**Conventions.** Phasors vary as $e^{+j\omega t}$ with $\omega=2\pi f$. The transistor is a linear two-port in common-emitter connection, with the base as port 1 and the collector as port 2. Both port currents are counted positive into the device. The short-circuit current gain is $h_{21}=I_2/I_1$ at $V_2=0$, and its inverse is written $y=1/h_{21}$.

## Problem 1: Current gain of the hybrid-π circuit

An internal base node is joined to the base terminal by a resistance $r_b$. From this node a conductance $g_\pi$ and a capacitance $C_\pi$ lead to the emitter, and a capacitance $C_\mu$ leads to the collector. A source $g_mV$ draws current from the collector to the emitter, where $V$ is the voltage of the internal node against the emitter. An output conductance $g_o$ joins collector and emitter. The emitter and collector have no series resistance. Find $h_{21}$, and find the premise that turns it into a single-pole function.

### Solution

With $V_2=0$ the collector is at emitter potential, so $C_\pi$ and $C_\mu$ both carry current from the internal node to ground. Let $C=C_\pi+C_\mu$. The current entering through $r_b$ is

$$I_1=(g_\pi+j\omega C)\,V .$$

At the collector, the source draws $g_mV$ inward, while $C_\mu$ delivers $j\omega C_\mu V$ to the collector node. The short carries the difference:

$$I_2=(g_m-j\omega C_\mu)\,V .$$

No current flows in $g_o$, because its voltage is zero. The ratio is

$$h_{21}=\frac{g_m-j\omega C_\mu}{g_\pi+j\omega C}.$$

The base resistance has dropped out, because it changes the input voltage needed for a given $I_1$ but not the division of that current.

The premise for a single pole without a zero is that the feedforward term $j\omega C_\mu$ in the numerator is dropped. Define

$$\beta_0=\frac{g_m}{g_\pi},\qquad f_T=\frac{g_m}{2\pi C},\qquad f_\beta=\frac{f_T}{\beta_0}.$$

Division of numerator and denominator by $g_\pi$ then gives

$$h_{21}=\frac{\beta_0}{1+j\beta_0 f/f_T}=\frac{\beta_0}{1+jf/f_\beta}.$$

Here $f_T$ is defined as the product of the low-frequency gain $\beta_0$ and the corner frequency $f_\beta$. Problem 6 restores the dropped term.

## Problem 2: The inverse gain

For the single-pole function, find the real and imaginary parts of $y=1/h_{21}$. Deduce $f_T$ and $\beta_0$ from one complex reading at one frequency $f>0$. Also find the frequency $f_1$ at which $|h_{21}|=1$, for $\beta_0>1$.

### Solution

Inversion moves the pole into the numerator:

$$y=\frac{1+j\beta_0f/f_T}{\beta_0}=\frac1{\beta_0}+j\,\frac{f}{f_T}.$$

The two parameters are now separated. The real part contains $\beta_0$ and the imaginary part contains $f_T$, so

$$\boxed{\,f_T=\frac{f}{\operatorname{Im}(1/h_{21})},\qquad \beta_0=\frac{1}{\operatorname{Re}(1/h_{21})}\,}$$

No step required $f\gg f_\beta$. The formula therefore holds at every $f>0$ at which the single-pole function holds, including frequencies below the corner. In the complex plane, $y$ moves up a vertical line as $f$ rises, at a rate $1/f_T$ per unit of frequency.

For the unity-gain frequency, set $|y|^2=1$:

$$\frac1{\beta_0^2}+\frac{f_1^2}{f_T^2}=1
\quad\Longrightarrow\quad
f_1=f_T\sqrt{1-\frac1{\beta_0^2}}.$$

Thus $f_1$ lies below $f_T$ for finite $\beta_0$, and the boxed formula returns the gain-bandwidth product $f_T$, not $f_1$.

## Problem 3: Comparison with the magnitude product

A second estimate of $f_T$ is the product $f|h_{21}|$. With $u=f/f_\beta$, find its ratio to $f_T$ and the local slope of $|h_{21}|$ in decibels per decade. From which $u$ onward does the product fall short of $f_T$ by at most a fraction $\eta$, with $0<\eta<1$? Evaluate this for $\eta=$ 0.01.

### Solution

The single-pole magnitude is $|h_{21}|=\beta_0/\sqrt{1+u^2}$. Since $f=uf_\beta$ and $\beta_0f_\beta=f_T$,

$$\frac{f|h_{21}|}{f_T}=\frac{u}{\sqrt{1+u^2}}=\frac{1}{\sqrt{1+1/u^2}}<1 .$$

The logarithmic derivative of the magnitude is

$$\frac{d\ln|h_{21}|}{d\ln f}=-\frac{u^2}{1+u^2},$$

which corresponds to a slope of $-20\,u^2/(1+u^2)$ dB per decade. The slope is $-10$ dB per decade at the corner and tends to $-20$ dB per decade as $u\to\infty$.

The condition on the shortfall is $u/\sqrt{1+u^2}\ge 1-\eta$. Both sides are positive, so squaring and solving for $u$ gives

$$u\ge\frac{1-\eta}{\sqrt{1-(1-\eta)^2}} .$$

For the stated $\eta$ the bound is $u\ge$ 7.02. The magnitude product therefore needs a frequency well up the falling part of the curve, whereas the inverse-gain formula has no such bound within the same model.

## Problem 4: From scattering parameters to the inverse gain

The analyser supplies scattering parameters referred to the same real resistance $R_0$ at both ports. The incident waves are $a_i$ and the emergent waves are $b_i$, with

$$V_i=\sqrt{R_0}\,(a_i+b_i),\qquad I_i=\frac{a_i-b_i}{\sqrt{R_0}},\qquad b_i=\sum_k S_{ik}a_k .$$

Express $h_{21}$ and $y$ through the $S_{ik}$, for $S_{22}\ne-1$ and $S_{21}\neq0$.

### Solution

The short at port 2 demands $V_2=0$, so $b_2=-a_2$. The second scattering equation becomes

$$-a_2=S_{21}a_1+S_{22}a_2
\quad\Longrightarrow\quad
a_2=-\frac{S_{21}}{1+S_{22}}\,a_1 .$$

The output current is proportional to $a_2-b_2=2a_2$. With the same factor $1/\sqrt{R_0}$, the input current is proportional to

$$a_1-b_1=(1-S_{11})a_1-S_{12}a_2
=\left[(1-S_{11})+\frac{S_{12}S_{21}}{1+S_{22}}\right]a_1 .$$

The ratio of the two currents is

$$h_{21}=\frac{-2S_{21}}{(1-S_{11})(1+S_{22})+S_{12}S_{21}},$$

and its inverse is

$$y=-\frac{(1-S_{11})(1+S_{22})+S_{12}S_{21}}{2S_{21}} .$$

The minus sign follows from counting $I_2$ into the device. Omitting it would reverse the signs of both extracted parameters.

## Problem 5: Sensitivity to magnitude and phase errors

The true gain obeys the single-pole function, but the reading is

$$h_{21}^{\rm m}=h_{21}(1+\rho)e^{-j\delta},$$

with a relative magnitude error $\rho>-1$ and a spurious phase lag $\delta$ in radians. Find the extracted value $F=f/\operatorname{Im}(1/h_{21}^{\rm m})$ and its first-order error. Tabulate the shortfall $1-F/f_T$ for $\rho=0$ and an assumed lag $\delta=$ 0.01 rad. Compare the phase-induced error with the shortfall of the magnitude product at large $u=f/f_\beta$.

### Solution

The inverse reading is $y\,e^{j\delta}/(1+\rho)$. Its imaginary part mixes both parts of the true $y$:

$$\operatorname{Im}\frac1{h_{21}^{\rm m}}
=\frac{1}{1+\rho}\left(\frac{f}{f_T}\cos\delta+\frac1{\beta_0}\sin\delta\right).$$

Since $f_T/(\beta_0f)=f_\beta/f=1/u$,

$$F=f_T\,\frac{1+\rho}{\cos\delta+(1/u)\sin\delta},$$

provided that the denominator is nonzero. To first order in $\rho$ and $\delta$ at fixed $u$,

$$\frac{F-f_T}{f_T}\simeq\rho-\frac{\delta}{u}.$$

A magnitude error enters with weight one at every frequency. A phase error enters with weight $f_\beta/f$. The assumed lag gives:

| $u=f/f_\beta$ | shortfall of $F$ in percent |
|---|---|
| 1/10 | 9.09 |
| 1 | 0.985 |
| 10 | 0.0949 |

Thus the formula remains valid below the corner, but its demand on phase calibration rises as $1/f$.

How close does each estimate come to the true $f_T$ below and above the corner? The plot shows $F/f_T$ for $\rho=0$ and the fixed lag $\delta=$ 0.01 rad, together with the magnitude product $f|h_{21}|/f_T$, against $u$. At $u=1/10$ the inverse gain still returns 90.9 % of $f_T$ and the magnitude product only 9.95 %, while well above the corner both curves lie close to 1.

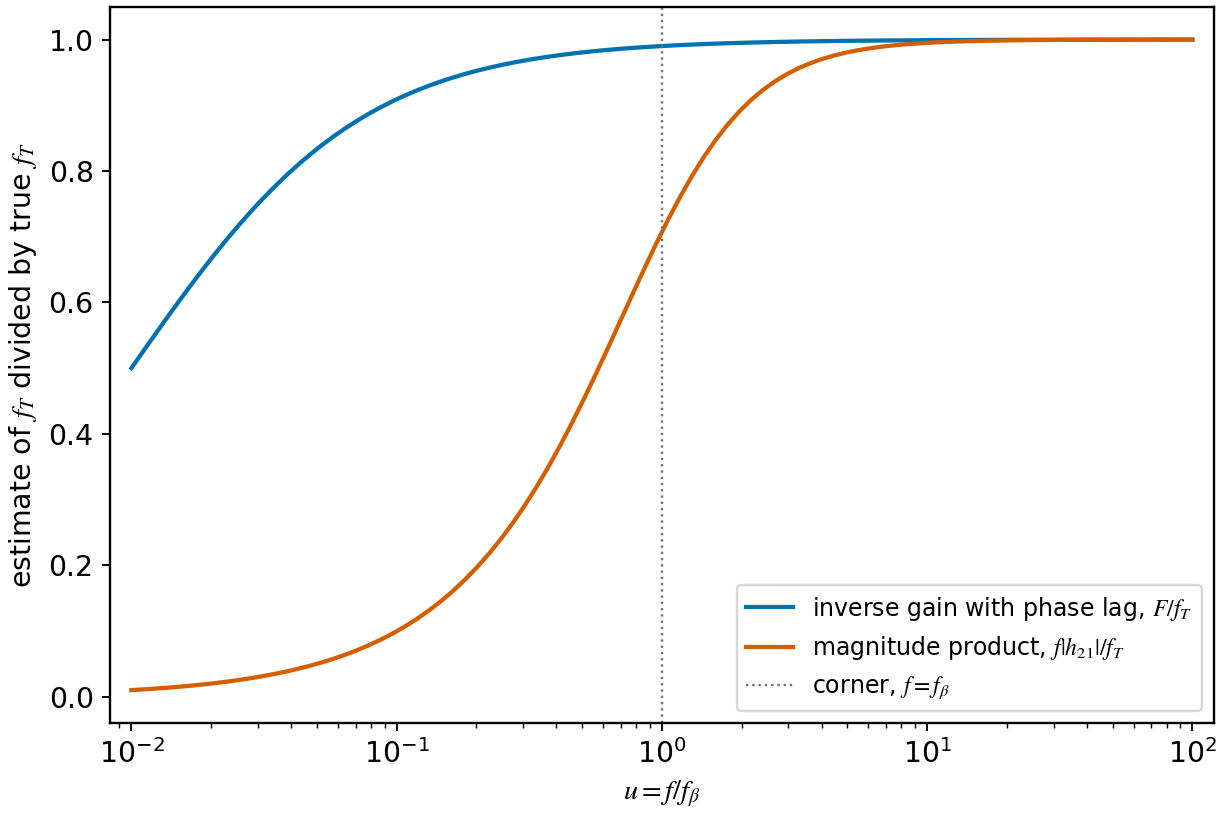

For the comparison with the magnitude product, let $\rho=0$ and $0<\delta<\pi/2$. The phase error leaves $|h_{21}|$ unchanged, and $0<\operatorname{Im}(1/h_{21}^{\rm m})\le|1/h_{21}^{\rm m}|$. Hence $F\ge f|h_{21}|$, with equality at $u=\cot\delta$. Up to $u=\cot(\delta/2)$, where $F=f_T$, the error of $F$ is a shortfall and is at most that of the magnitude product.

Beyond this point $F$ exceeds $f_T$ and rises towards $f_T/\cos\delta$, while the magnitude product tends to $f_T$. To second order in the small quantities $\delta$ and $1/u$,

$$\frac{F}{f_T}-1\simeq\frac{\delta^2}{2}-\frac{\delta}{u},\qquad
1-\frac{f|h_{21}|}{f_T}\simeq\frac{1}{2u^2}.$$

The excess of $F$ equals the shortfall of the magnitude product at $u\simeq(1+\sqrt2)/\delta$, which is $u\simeq$ 241 for the assumed lag. Above this crossing the magnitude product is closer to $f_T$.

## Problem 6: Restoring the feedforward term

Return to the full gain of Problem 1 and define

$$f_z=\frac{g_m}{2\pi C_\mu},\qquad \varepsilon=\frac{f}{f_z}=\frac{\omega C_\mu}{g_m}.$$

Find how $f_T$ and $\beta_0$ follow from $y$ when $\varepsilon$ is known. Find also the value $F=f/\operatorname{Im}y$ that the uncorrected formula returns, and the frequency at which $F=f_T$.

### Solution

Division of the full gain by $g_m$ in numerator and denominator gives

$$h_{21}=\frac{1-j\varepsilon}{1/\beta_0+jf/f_T}
\quad\Longrightarrow\quad
y(1-j\varepsilon)=\frac1{\beta_0}+j\frac f{f_T}.$$

Separation of the real and imaginary parts yields

$$\frac1{\beta_0}=\operatorname{Re}y+\varepsilon\operatorname{Im}y,\qquad
f_T=\frac{f}{\operatorname{Im}y-\varepsilon\operatorname{Re}y}.$$

These equations contain no expansion in $\varepsilon$. For the uncorrected value, multiply $1/\beta_0+jf/f_T$ by $(1+j\varepsilon)/(1+\varepsilon^2)$ to obtain $y$, and take the imaginary part:

$$\operatorname{Im}y=\frac{f/f_T+\varepsilon/\beta_0}{1+\varepsilon^2}
\quad\Longrightarrow\quad
F=f_T\,\frac{1+(f/f_z)^2}{1+f_\beta/f_z}.$$

At low frequency $F$ tends to $f_T/(1+f_\beta/f_z)$, which is below $f_T$. It then rises with $f^2$ and equals $f_T$ where $(f/f_z)^2=f_\beta/f_z$, which is at

$$f=\sqrt{f_\beta f_z}.$$

## Problem 7: GaAs heterojunction bipolar power transistor at 5 GHz

A power transistor with a GaAs collector is biased at a collector current of 20 mA and a junction temperature of 300 K. The readings below are constructed for this exercise and refer to the device terminals, with the contributions of pads and leads removed. At 5 GHz they are:

| parameter | real part | imaginary part |
|---|---|---|
| $S_{11}$ | −0.750 | −0.177 |
| $S_{12}$ | 0.0171 | 0.0050 |
| $S_{21}$ | −2.03 | 7.03 |
| $S_{22}$ | 0.132 | −0.287 |

A further reading at 1 GHz gives $h_{21}$ with real part 15.9 and imaginary part −7.9.

(a) Extract $f_T$ and $\beta_0$ at 5 GHz, and compare $f_T$ with the magnitude product.

(b) Use the reading at 1 GHz to test the single-pole function.

(c) Estimate the feedforward correction at 5 GHz. Treat the base-collector junction as a parallel-plate capacitor with an assumed area of 500 µm² and an assumed depleted GaAs thickness of 1 µm. Assume the ideal transconductance $g_m=qI_C/(k_BT)$, where $q$ is the elementary charge. The static dielectric constant of GaAs is 12.87 at 300 K (compiled value, Rakita 2019).

### Solution

**(a)** The formula of Problem 4 gives $h_{21}$ with real part 2.74 and imaginary part −6.90. Inversion gives

- $\operatorname{Re}y=$ 0.0498
- $\operatorname{Im}y=$ 0.125

The result of Problem 2 then yields

- $f_T=f/\operatorname{Im}y=$ **39.9 GHz**
- $\beta_0=1/\operatorname{Re}y=$ 20.1
- $f_\beta=f_T/\beta_0=$ 1.99 GHz

The reading thus lies at $u=$ 2.51, where Problem 3 gives a local slope of −17.3 dB per decade. The gain has not reached its limiting slope. The magnitude product is 37.1 GHz, which is 7.08 % below the extracted $f_T$.

**(b)** One complex reading supplies two real numbers for two unknowns. Any $y$ with positive real and imaginary parts can therefore be matched by some positive $\beta_0$ and $f_T$, so part (a) alone does not test the model. A second frequency does: the model requires $\operatorname{Re}y$ to stay constant and $\operatorname{Im}y$ to scale with $f$.

At 1 GHz the inverse gain has real part 0.0504 and imaginary part 0.0251. The two extractions compare as follows:

| frequency in GHz | $f_T$ in GHz | $\beta_0$ | magnitude product in GHz |
|---|---|---|---|
| 5 | 39.9 | 20.1 | 37.1 |
| 1 | 39.9 | 19.8 | 17.8 |

The values of $f_T$ agree within 1 % and those of $\beta_0$ within 2 %, so the two readings are consistent with one single-pole function at these tolerances. The second frequency lies below $f_\beta$. There the magnitude product is less than half of $f_T$, while the inverse gain still returns $f_T$.

**(c)** The model quantities are

- $g_m=qI_C/(k_BT)=$ 0.774 A/V
- $C_\mu=\varepsilon_r\varepsilon_0A/W=$ 0.0570 pF
- $f_z=g_m/(2\pi C_\mu)=$ 2160 GHz
- $\varepsilon=f/f_z=$ 0.00231

Here $\varepsilon_r$ is the static dielectric constant, $A$ the area and $W$ the depleted thickness. The corrected formula of Problem 6 gives

$$f_T=\frac{f}{\operatorname{Im}y-\varepsilon\operatorname{Re}y},$$

which evaluates to 39.98 GHz, against 39.95 GHz without the correction. The relative shift is 0.092 %. Its sign agrees with Problem 6, because the measuring frequency lies below $\sqrt{f_\beta f_z}=$ 65.8 GHz.

The corrected $f_T$ corresponds to a total capacitance $C=g_m/(2\pi f_T)=$ 3.08 pF in the model. The correction and this capacitance rest on the assumed geometry and transconductance; the uncorrected $f_T$ of part (a) uses neither.